# Bitline twisting and the orthogonality condition

## The model and the claim

An SRAM column is read through a pair of bitlines, the true line T and the complement line B, and its signal is the difference of their voltages. Let two such pairs run side by side from $x=0$ to $x=L$, pair $i$ on the left and pair $j$ on the right. Each pair occupies two tracks, and at a *twist* its two lines exchange tracks.

The **polarity function** $s_i(x)$ is $+1$ where the true line of pair $i$ lies on that pair's left track and $-1$ where it lies on the right track. The function $s_j(x)$ is defined in the same way. With the length average $\langle f\rangle=\frac1L\int_0^L f\,dx$, write

$$m_i=\langle s_i\rangle,\qquad m_j=\langle s_j\rangle,\qquad m_{ij}=\langle s_is_j\rangle .$$

All voltages and charges are changes from the precharged state. The lines of pair $i$ have voltages $v_T,v_B$, and those of pair $j$ have $w_T,w_B$. The common-mode and differential voltages are

$$u_i=\frac{v_T+v_B}{2},\quad d_i=v_T-v_B,\qquad u_j=\frac{w_T+w_B}{2},\quad d_j=w_T-w_B .$$

The model has five premises.

- **P1.** Each line is an equipotential, and the capacitances do not depend on voltage.
- **P2.** Each line has the same capacitance $C_g>0$ to nodes at fixed potential. The two lines of a pair are joined by a capacitance $C_p\ge0$.
- **P3.** Coupling is between nearest lines: the pairs interact through a uniform capacitance $c>0$ per unit length between the right track of pair $i$ and the left track of pair $j$. Its total is $C=cL$.
- **P4.** A twist has zero length and adds no capacitance.
- **P5.** One pair, the *aggressor*, is driven to arbitrary voltages. The other, the *victim*, floats, so each of its lines keeps its charge.

The **differential noise** is the differential voltage that the victim acquires. The network is linear by P1, so this noise adds to any signal that a cell puts on the victim. A pair is **immune** if its noise is zero for every choice of the two aggressor voltages.

**Claim.** Each of the two pairs is immune to the other if and only if

$$m_i=m_j=m_{ij}=0 . \tag{1}$$

If the column is divided into $N$ equal segments, with twists allowed at the boundaries between them, the smallest $N$ for which (1) can be met is four.

## Route 1: charge balance on four capacitors

### Step 1. Collect the coupling

At each $x$, one line of pair $i$ faces one line of pair $j$. Let $\ell_{ab}$ be the total length over which line $a$ of pair $i$ faces line $b$ of pair $j$, where $a$ and $b$ stand for T or B.

> **Predict.** Does the order of these stretches along the column affect the noise?

It does not. By P1, all stretches on which the same two lines face each other are capacitors in parallel. The coupling therefore reduces to four capacitors,

$$C_{ab}=c\,\ell_{ab},\qquad \ell_{TT}+\ell_{TB}+\ell_{BT}+\ell_{BB}=L .$$

### Step 2. Conserve the victim's charge

Take pair $i$ as the victim. The coupling capacitances attached to its two lines are $S_T=C_{TT}+C_{TB}$ and $S_B=C_{BT}+C_{BB}$. Put $D_T=C_g+S_T$ and $D_B=C_g+S_B$.

The charge on a line is the sum, over its capacitors, of capacitance times the voltage of that line relative to the other plate. Setting this sum to zero for each victim line gives

$$D_Tv_T+C_p(v_T-v_B)=C_{TT}w_T+C_{TB}w_B,$$

$$D_Bv_B-C_p(v_T-v_B)=C_{BT}w_T+C_{BB}w_B .$$

> **Predict.** Which combination of these equations contains $d_i$ but neither victim voltage separately? Can $C_p$ decide whether the noise vanishes?

Divide the first equation by $D_T$ and the second by $D_B$, then subtract:

$$d_i\left[1+C_p\left(\frac1{D_T}+\frac1{D_B}\right)\right]=\left(\frac{C_{TT}}{D_T}-\frac{C_{BT}}{D_B}\right)w_T+\left(\frac{C_{TB}}{D_T}-\frac{C_{BB}}{D_B}\right)w_B . \tag{2}$$

The square bracket is positive. Thus $C_p$ scales the noise but has no influence on whether it is zero.

### Step 3. Balance the bridge

Since $w_T$ and $w_B$ are independent, pair $i$ is immune if and only if both coefficients on the right of (2) vanish.

> **Predict.** These conditions equate ratios. Could unequal coupling capacitances be compensated by unequal denominators?

Add the two coefficients. Their sum must vanish too, and it is

$$\frac{S_T}{C_g+S_T}-\frac{S_B}{C_g+S_B}=\frac{C_g\,(S_T-S_B)}{D_TD_B}.$$

Because $C_g>0$, this forces $S_T=S_B$ and hence $D_T=D_B$. No such compensation is possible, and the conditions become

$$C_{TT}=C_{BT},\qquad C_{TB}=C_{BB}. \tag{3}$$

Conversely, (3) makes $D_T=D_B$ and removes both coefficients in (2). Pair $i$ is therefore immune precisely when each aggressor line couples equally to its two lines.

### Step 4. Exchange the roles

> **Predict.** What does immunity of pair $j$ add, and how many of the four lengths remain free?

With pair $j$ as the victim, the same argument applies to the second index and gives $C_{TT}=C_{TB}$ and $C_{BT}=C_{BB}$. Together with (3), all four capacitors are equal. The four lengths add up to $L$, so none remains free:

$$\ell_{TT}=\ell_{TB}=\ell_{BT}=\ell_{BB}=\frac L4 . \tag{4}$$

### Step 5. Translate lengths into averages

Pair $i$ presents its right track to the gap, so its true line faces the gap where $s_i=-1$. Pair $j$ presents its left track, so its true line faces the gap where $s_j=+1$.

| Facing line of $i$ | Facing line of $j$ | $s_i$ | $s_j$ | $s_is_j$ |
|---|---|---|---|---|
| T | T | $-1$ | $+1$ | $-1$ |
| T | B | $-1$ | $-1$ | $+1$ |
| B | T | $+1$ | $+1$ | $+1$ |
| B | B | $+1$ | $-1$ | $-1$ |

> **Predict.** Use the three sign columns to write each average in terms of the four lengths. Can the lengths be recovered from the averages?

Each average is a signed sum of lengths:

$$\begin{aligned}
Lm_i&=-\ell_{TT}-\ell_{TB}+\ell_{BT}+\ell_{BB},\\
Lm_j&=\ell_{TT}-\ell_{TB}+\ell_{BT}-\ell_{BB},\\
Lm_{ij}&=-\ell_{TT}+\ell_{TB}+\ell_{BT}-\ell_{BB}.
\end{aligned}$$

With the total length these are four linear equations. To isolate one length, multiply each of the three equations by the sign in that length's table row and add them to the equation for the total. The other three lengths cancel, leaving

$$\begin{aligned}
\ell_{TT}&=\tfrac L4(1-m_i+m_j-m_{ij}), & \ell_{TB}&=\tfrac L4(1-m_i-m_j+m_{ij}),\\
\ell_{BT}&=\tfrac L4(1+m_i+m_j+m_{ij}), & \ell_{BB}&=\tfrac L4(1+m_i-m_j-m_{ij}).
\end{aligned} \tag{5}$$

Equal lengths make the three signed sums zero, and by (5) zero averages make the lengths equal. Condition (4) is thus equivalent to (1).

### Step 6. Count segments and twists

> **Predict.** Can six equal segments satisfy (4)? How few twists can do so?

With $N$ equal segments, each $\ell_{ab}$ is a whole multiple of $L/N$. It can equal $L/4$ only if $N$ is a multiple of four, which excludes six as well as one, two and three. Four segments suffice, with one row of the table assigned to each. This completes the first proof.

All four rows must occur, so the column has at least four stretches, and the two pairs together have at least three twists. With three twists each row occurs once, and (4) places the twists at $L/4$, $L/2$ and $3L/4$. Two successive twists in the same pair would restore an earlier row, so the twists alternate between the pairs. One pair twists at the first and third quarter points, and the other twists at the midpoint.

## Route 2: energy and orthogonal functions

This route starts again from P1–P5 and uses no result of Route 1.

### Step 1. Write the voltage across the gap

The true line of a pair has voltage $u+d/2$, and its complement has $u-d/2$.

> **Predict.** What are the voltages of the left and right *tracks*, written with $s(x)$?

The left track has $u+sd/2$ and the right track has $u-sd/2$, as the two cases $s=\pm1$ confirm. The voltage across the gap between the pairs is therefore

$$g(x)=(u_i-u_j)-\tfrac12d_i\,s_i(x)-\tfrac12d_j\,s_j(x). \tag{6}$$

It is a linear combination of three functions of position: the constant $1$, $s_i$ and $s_j$.

### Step 2. Build the energy

Assign to each capacitor one half of its capacitance times the square of the voltage change across it, and call the sum $U$. The derivative of $U$ with respect to a line's voltage is then the charge added to that line. Using $v_T^2+v_B^2=2u_i^2+d_i^2/2$, and likewise for pair $j$,

$$U=C_g\,(u_i^2+u_j^2)+\left(\frac{C_g}{4}+\frac{C_p}{2}\right)(d_i^2+d_j^2)+\frac C2\langle g^2\rangle . \tag{7}$$

> **Predict.** When (6) is squared and averaged, which terms depend on the twist pattern?

The squared terms do not, because $s_i^2=s_j^2=1$. The three cross terms each carry one of the averages:

$$\langle g^2\rangle=(u_i-u_j)^2+\frac{d_i^2+d_j^2}{4}-(u_i-u_j)(m_id_i+m_jd_j)+\frac{m_{ij}}{2}\,d_id_j . \tag{8}$$

Thus $m_i$ couples $d_i$ to the common modes, $m_j$ does the same for $d_j$, and $m_{ij}$ couples the two differential modes to each other.

### Step 3. Let the victim float

Let $Q_T$ and $Q_B$ be the charges added to the lines of pair $i$. The chain rule gives $\partial U/\partial u_i=Q_T+Q_B$ and $\partial U/\partial d_i=(Q_T-Q_B)/2$. Both vanish for a floating pair. With

$$K_u=2C_g+C,\qquad K_d=\frac{C_g}{2}+C_p+\frac C4,$$

the two conditions read

$$\begin{aligned}
K_uu_i-Cu_j-\frac C2(m_id_i+m_jd_j)&=0,\\
K_dd_i-\frac C2m_i(u_i-u_j)+\frac C4m_{ij}d_j&=0 .
\end{aligned} \tag{9}$$

> **Predict.** The second equation contains no $m_j$. Can $m_j$ nevertheless appear in the noise on pair $i$?

It can, through the victim's own common mode. The first equation gives

$$u_i-u_j=\frac{-2C_gu_j+\frac C2(m_id_i+m_jd_j)}{K_u}.$$

Insert this into the second, multiply by $4K_u$ and collect the terms in $d_i$:

$$d_i=-C\,\frac{4C_gm_i\,u_j+(K_um_{ij}-Cm_im_j)\,d_j}{4K_uK_d-C^2m_i^2}. \tag{10}$$

The denominator is positive, since $K_u>C$, $4K_d>C$ and $|m_i|\le1$.

### Step 4. Demand zero noise

> **Predict.** The coefficient of $d_j$ in (10) is a difference of two terms. Can a cancellation between them give immunity with nonzero $m_{ij}$?

It cannot, because $u_j$ and $d_j$ are independent. The coefficient of $u_j$ vanishes if and only if $m_i=0$. The coefficient of $d_j$ is then proportional to $m_{ij}$. Pair $i$ is immune if and only if $m_i=m_{ij}=0$.

For the other direction, reflect the layout from left to right. This exchanges the pairs and reverses both polarity functions, so $m_i\to-m_j$ and $m_j\to-m_i$, while $m_{ij}$ is unchanged. The noise on a floating pair $j$ is

$$d_j=-C\,\frac{-4C_gm_j\,u_i+(K_um_{ij}-Cm_im_j)\,d_i}{4K_uK_d-C^2m_j^2}. \tag{11}$$

Pair $j$ is immune if and only if $m_j=m_{ij}=0$. The two requirements together are (1).

### Step 5. Count dimensions

The average $\langle fh\rangle$ is an inner product of two functions $f$ and $h$. In its terms, $m_i=\langle1\cdot s_i\rangle$, $m_j=\langle1\cdot s_j\rangle$ and $m_{ij}=\langle s_is_j\rangle$. Condition (1) therefore states that **the functions $1$, $s_i$ and $s_j$ are mutually orthogonal**.

> **Predict.** On $N$ equal segments these functions become vectors with $N$ components. What lower bound does orthogonality impose, and do the entries $\pm1$ raise it?

Three nonzero orthogonal vectors are linearly independent, so $N\ge3$. A vector of entries $\pm1$ that is orthogonal to the constant vector has equally many entries of each sign, so $N$ is even. Hence $N\ge4$. The bound is reached by

$$s_i=(+,-,-,+),\qquad s_j=(+,+,-,-),\qquad s_is_j=(+,-,+,-), \tag{12}$$

where each list sums to zero. Pair $i$ twists at $L/4$ and $3L/4$, and pair $j$ at $L/2$. This completes the second proof.

## Applying the result to SRAM columns

### Two model columns

Inserting the lengths (5) into (2) reproduces (10), so the routes agree on the size of the noise as well as on its zeros.

Take a model with the assumed values $C_g$ = 10 fF, $C_p$ = 2 fF and $C$ = 4 fF. Then $K_u$ = 24 fF and $K_d$ = 8 fF. Represent a read by letting one aggressor line fall by $\Delta V$ = 100 mV while the other is held. The aggressor then has $u=-\Delta V/2$, with $d=-\Delta V$ if T falls and $d=+\Delta V$ if B falls. Let both pairs start with $s=+1$ at $x=0$.

> **Predict.** Rank three layouts: no twists, a midpoint twist in both pairs, and a midpoint twist in pair $i$ alone. Does any of them make both pairs immune?

Equations (10) and (11) give the following noise voltages, in mV.

| Layout | $m_i,\ m_j,\ m_{ij}$ | $d_i$, $T_j$ falls | $d_i$, $B_j$ falls | $d_j$, $T_i$ falls | $d_j$, $B_i$ falls |
|---|---|---|---|---|---|
| No twists | 1, 1, 1 | 21.3 | 0 | 0 | −21.3 |
| Both at midpoint | 0, 0, 1 | 12.5 | −12.5 | 12.5 | −12.5 |
| Pair $i$ alone at midpoint | 0, 1, 0 | 0 | 0 | −10.6 | −10.6 |
| Quarter points, (12) | 0, 0, 0 | 0 | 0 | 0 | 0 |

Twisting both pairs at the same place leaves $s_is_j$ unchanged, so their differential modes stay coupled. Twisting pair $i$ alone makes it immune with just two segments, but pair $j$ still responds to the common mode of pair $i$. The minimum of four segments belongs to *mutual* immunity.

The four noise curves in the plot vanish together at just one point, the layout (12). They follow from (10) and (11) with the same capacitances and $\Delta V$ = 100 mV, when pair $i$ keeps its twists at $L/4$ and $3L/4$ and the single twist of pair $j$ is moved to a position $x_t$. At either end of the range pair $j$ is in effect untwisted, so pair $i$ is again immune but pair $j$ is not.

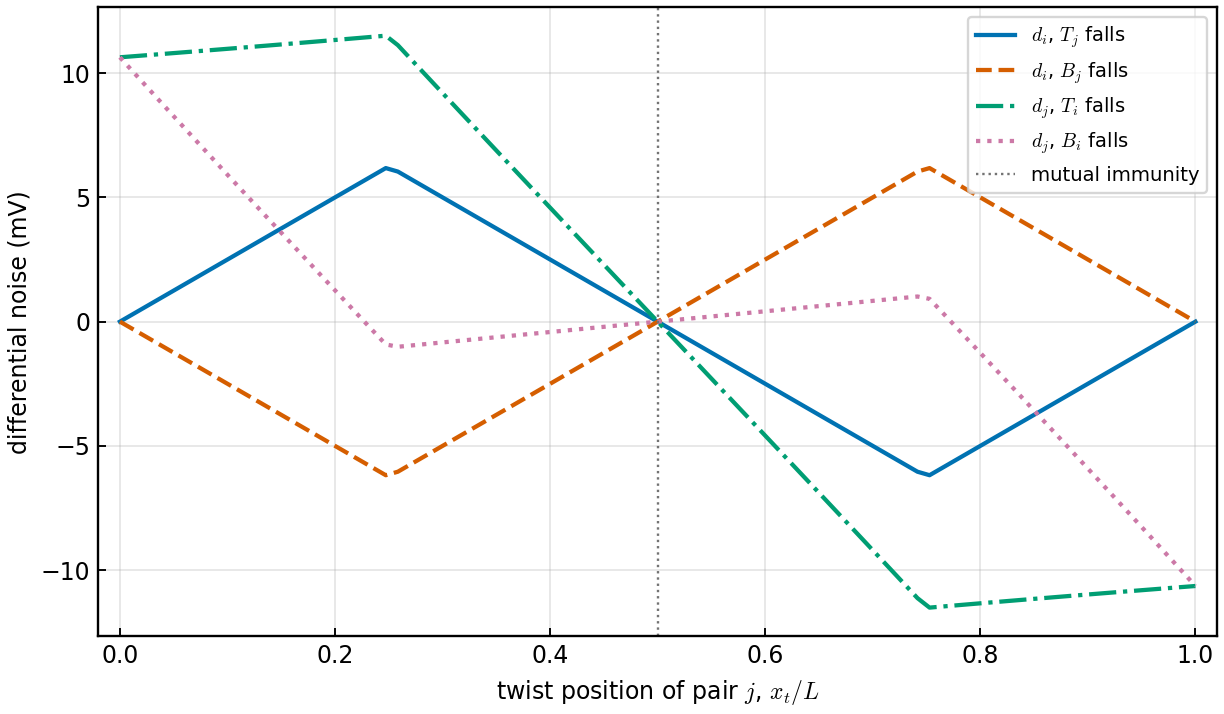

> **Predict.** With the quarter-point layout, do the victim's lines stay at their precharge voltage?

They do not. With all three averages zero, the first equation of (9) gives $u_i=Cu_j/K_u$, which is −8.33 mV in this model. Both victim lines move by that amount, and their difference stays zero.

### A row of columns

Now place many pairs side by side, with P1–P4 holding throughout and P3 applied at each boundary between pairs.

> **Predict.** How many different twist patterns does the whole row need?

Two suffice. Condition (1) is symmetric in $i$ and $j$, so alternating the patterns $s_i$ and $s_j$ of (12) satisfies it at every boundary. Each boundary adds a term $\frac C2\langle g^2\rangle$ to the energy, and by (8) none of these terms couples a differential voltage to any other variable. For a pair $k$ with $n_k$ neighbours (one at an edge, two in the interior), differentiation gives

$$\frac{Q_T-Q_B}{2}=\frac{\partial U}{\partial d_k}=\left(\frac{C_g}{2}+C_p+\frac{n_kC}{4}\right)d_k ,$$

where $Q_T$ and $Q_B$ now belong to pair $k$. Therefore

$$d_k=\frac{Q_T-Q_B}{C_g+2C_p+n_kC/2}. \tag{13}$$

The signal of a column is fixed by the charge its own cell removes, whatever the other columns read. The coupling capacitance remains as a load in the denominator.

## What each route assumes

**Both routes** use P1–P5. Both need $C_g>0$ to prove that (1) is necessary. In Route 1 it forces $S_T=S_B$, and in Route 2 it keeps the coefficient of $m_iu_j$ in (10) from vanishing. Both also need the two aggressor voltages to be independent: in the first row of the table, one particular motion produces no noise although the victim is not immune.

**Route 1** uses charge conservation line by line and the addition of parallel capacitors. Its Steps 2 and 3 treat the $C_{ab}$ as four arbitrary non-negative capacitances, so the balance condition (3) does not depend on their geometric origin. Nearest-line coupling and ideal twists enter through $C_{ab}=c\,\ell_{ab}$ and the sum of the four lengths. The count is a divisibility argument. It shows that $N$ must be a multiple of four and fixes the positions of a minimal set of three twists.

**Route 2** uses a quadratic energy whose derivatives are the charges, and it needs P3 and P4 from the start, to write the coupling energy as the average of one squared gap voltage. The identity $s^2=1$ makes $K_d$ independent of the pattern. The count uses linear independence and parity, and an explicit example shows that the bound is reached. Because the energies of separate boundaries add, this route also yields (13).

> **Predict.** Both routes take the voltages outside the integral over $x$, as P1 allows. Would (1) still balance the victim if the aggressor voltage varied along the column?

Hold both lines of pair $i$ at their precharge voltage, and give both lines of pair $j$ the profile $w(x)=w_0x/L$. An element $dx$ puts the charge $-c\,w\,dx$ on the facing line of pair $i$, which is B where $s_i=+1$ and T where $s_i=-1$. Hence

$$Q_T-Q_B=C\langle s_iw\rangle=Cw_0\left\langle s_i\,\frac xL\right\rangle .$$

If pair $i$ has the pattern $(+,-,-,+)$, this is zero. If the two patterns of (12) are exchanged, so that pair $i$ has $(+,+,-,-)$, it is $-Cw_0/4$, although (1) still holds. The equipotential premise is therefore needed for the three averages to guarantee immunity.